## Skewed barrier distributions and the Richardson plot

Let a Schottky contact of area $A$ consist of patches that conduct in parallel. Each patch obeys thermionic emission with the same Richardson constant $A^*$. A patch with barrier $\Phi$, measured in volts, has the saturation current density $A^*T^2e^{-q\Phi/kT}$, where $q>0$ is the elementary charge. Let $p(\Phi)\,d\Phi$ be the fraction of the area with barriers in $d\Phi$, with mean $\bar\Phi$ and standard deviation $s$, both independent of temperature. The emission law is applied over the whole range of $p$. With

$$z=\frac{\Phi-\bar\Phi}{s},\qquad u=\frac{qs}{kT},$$

the saturation current is

$$I_0=AA^*T^2\,e^{-q\bar\Phi/kT}\,\langle e^{-uz}\rangle .$$

### Where the Gaussian enters

The shape of the distribution enters through $K(u)=\ln\langle e^{-uz}\rangle$ alone. For a Gaussian, completing the square gives $K=u^2/2$, so that

$$\ln\frac{I_0}{T^2}-\frac{q^2s^2}{2k^2T^2}=\ln(AA^*)-\frac{q\bar\Phi}{kT}.$$

This is the modified Richardson plot: a straight line in $x=1/T$ with slope $-q\bar\Phi/k$ and intercept $\ln(AA^*)$.

The unmodified ordinate $y=\ln(I_0/T^2)$ is curved. Its tangent at temperature $T$ defines an apparent barrier $-(k/q)\,dy/dx$ and an apparent Richardson constant, whose logarithm follows from the intercept $y-x\,dy/dx$. For the Gaussian these are

$$\Phi_{\rm app}=\bar\Phi-\frac{qs^2}{kT},\qquad A^*_{\rm app}=A^*e^{-u^2/2}.$$

The assumption examined here is the Gaussian shape, and in particular its symmetry about the mean.

### The first correction

Let the distribution have skewness $\gamma=\langle z^3\rangle$, again independent of temperature. A negative $\gamma$ means that the barriers below the mean dominate the third moment. If $\langle e^{-uz}\rangle$ exists in a neighbourhood of $u=0$, then $\langle z\rangle=0$ and $\langle z^2\rangle=1$ give

$$\langle e^{-uz}\rangle=1+\frac{u^2}{2}-\frac{\gamma u^3}{6}+O(u^4),\qquad K(u)=\frac{u^2}{2}-\frac{\gamma u^3}{6}+O(u^4).$$

The cubic term is the first one that the Gaussian lacks. Its effect on the extracted constants depends on how $s$ is obtained.

**Case 1: $s$ is known independently.** Subtracting $u^2/2$ leaves, to this order,

$$Y=\ln(AA^*)-\frac{q\bar\Phi}{k}x-\frac{\gamma}{6}\left(\frac{qs}{k}\right)^3x^3 .$$

The modified plot is now curved. Its tangent at $T$ has the barrier $-(k/q)\,dY/dx$ and the intercept $Y-x\,dY/dx$, which give

$$\Phi_1=\bar\Phi+\frac{\gamma s u^2}{2},\qquad \ln\frac{A_1^*}{A^*}=-\frac{\gamma u^3}{6}+\frac{\gamma u^3}{2}=\frac{\gamma u^3}{3}.$$

**Case 2: $s$ is taken from the curvature of the unmodified plot at $T$.** The value obtained is

$$s_c^2=\frac{k^2}{q^2}\frac{d^2y}{dx^2}=s^2K''(u)=s^2(1-\gamma u)$$

to the same order. The modified ordinate is then $Y_c=y-q^2s_c^2x^2/(2k^2)$, with $s_c$ held fixed as $x$ varies. Relative to case 1, the slope $dY/dx$ changes by $-q^2(s_c^2-s^2)x/k^2$, which raises the barrier by $s(s_c^2/s^2-1)u=-\gamma su^2$. The intercept changes by $(s_c^2/s^2-1)u^2/2=-\gamma u^3/2$. Hence

$$\Phi_2=\bar\Phi-\frac{\gamma s u^2}{2},\qquad \ln\frac{A_2^*}{A^*}=-\frac{\gamma u^3}{6}.$$

Both errors have the opposite sign to those of case 1. By construction $d^2Y_c/dx^2=0$ at $T$, so a modified plot without curvature at the working temperature does not establish that its intercept is $\ln(AA^*)$.

### A distribution with a closed average

The expansion can be checked at finite $u$ with a skewed distribution whose average is known in closed form. For $\gamma<0$ let

$$z=\frac{n-G}{\sqrt n},\qquad n=\frac{4}{\gamma^2},$$

where $G$ has the gamma density $G^{n-1}e^{-G}/\Gamma(n)$ on $G>0$. Then $z$ has mean 0, variance 1 and skewness $\gamma$. Since $\langle e^{tG}\rangle=(1-t)^{-n}$ for $t<1$, setting $t=u/\sqrt n=-\gamma u/2$ gives

$$K(u)=\frac{2u}{\gamma}-\frac{4}{\gamma^2}\ln\left(1+\frac{\gamma u}{2}\right),\qquad 1+\frac{\gamma u}{2}>0.$$

Expanding the logarithm for $|\gamma|u<2$ yields

$$K(u)=\frac{u^2}{2}-\frac{\gamma u^3}{6}+\frac{\gamma^2u^4}{16}-\dots$$

In this family the term in $u^m$ carries the factor $\gamma^{m-2}$. At fixed $u$, the cubic term is therefore the correction of first order in $\gamma$, even when $u$ exceeds 1. The derivatives needed for the tangents are

$$K'=\frac{u}{1+\gamma u/2},\qquad K''=\frac{1}{(1+\gamma u/2)^2}.$$

Without expansion, the two cases become

$$\Phi_1=\bar\Phi-s(K'-u),\qquad \ln\frac{A_1^*}{A^*}=K-uK'+\frac{u^2}{2},$$

$$\Phi_2=\bar\Phi-s(K'-uK''),\qquad \ln\frac{A_2^*}{A^*}=K-uK'+\frac{u^2K''}{2}.$$

### Size in a model diode

Take a model Schottky diode at 300 K. The Richardson constant $A^*$ of 100 A cm$^{-2}$ K$^{-2}$, the mean barrier of 1.5 V, the standard deviation of 60 mV and the skewness of −0.1 are assumed parameters. They give $u=$ 2.32.

For a Gaussian with the same mean and width, the unmodified tangent would give a barrier of 1.361 V and a Richardson constant of 6.77 A cm$^{-2}$ K$^{-2}$. The Gaussian modification would restore both input values. With the skewed distribution, the modified plot gives instead:

| Source of $s$ | Calculation | Barrier (V) | Richardson constant (A cm$^{-2}$ K$^{-2}$) |
|---|---|---:|---:|
| known independently | first order | 1.484 | 65.9 |
| known independently | closed average | 1.482 | 62.0 |
| plot curvature | first order | 1.516 | 123 |
| plot curvature | closed average | 1.521 | 132 |

The closed average confirms the signs of the first correction: the Richardson constant comes out too small when the true $s$ is used and too large when $s$ is read from the curvature. In the second case the curvature returns a width of 67.9 mV in place of the 60 mV put in.

The first-order term supplies 87.0 percent of the full shift in $\ln A^*$ in case 1 and 75.8 percent in case 2. The remainder comes from the terms of order $\gamma^2$ and higher.

The two cases depart from the true Richardson constant in opposite directions as the skewness becomes more negative, and in both the closed average departs further than the straight first-order line. The curves show $\ln(A_1^*/A^*)$ and $\ln(A_2^*/A^*)$ against $\gamma$, with the temperature held at 300 K and the standard deviation at 60 mV.

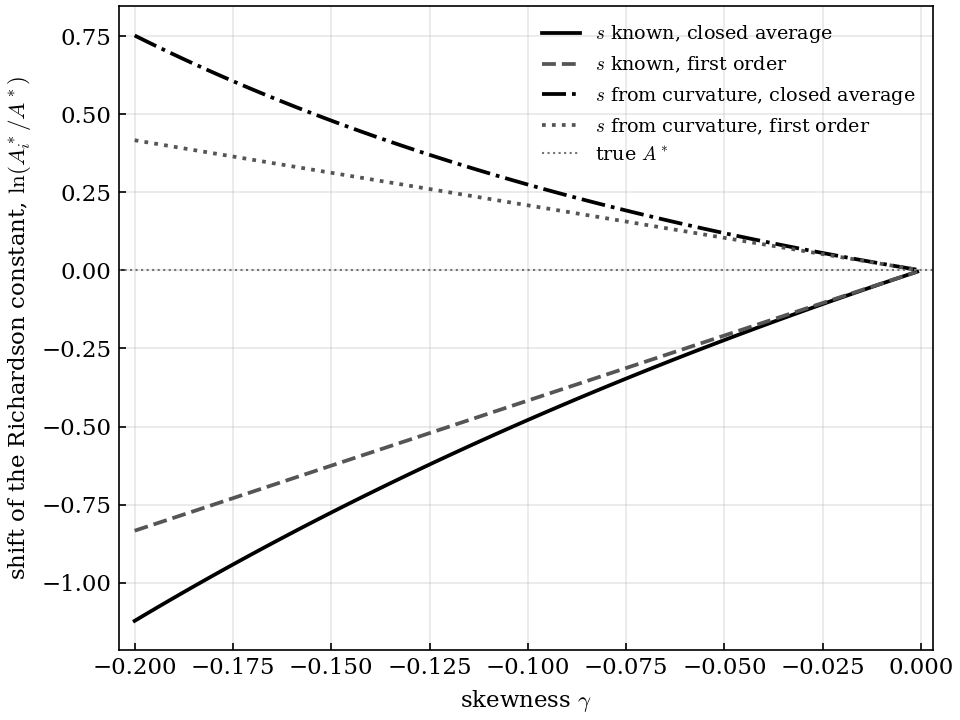

The first-order formula also converts a tolerance on $A^*$ into one on the skewness. With $s$ known, the apparent constant falls to half of $A^*$ when

$$\gamma=-\frac{3\ln2}{u^3},$$

which is −0.166 for this model. Because $u\propto1/T$, halving the temperature at fixed $s$ and $\gamma$ multiplies the first-order shift of $\ln A^*$ by 8, while the corresponding barrier shift grows by a factor of 4.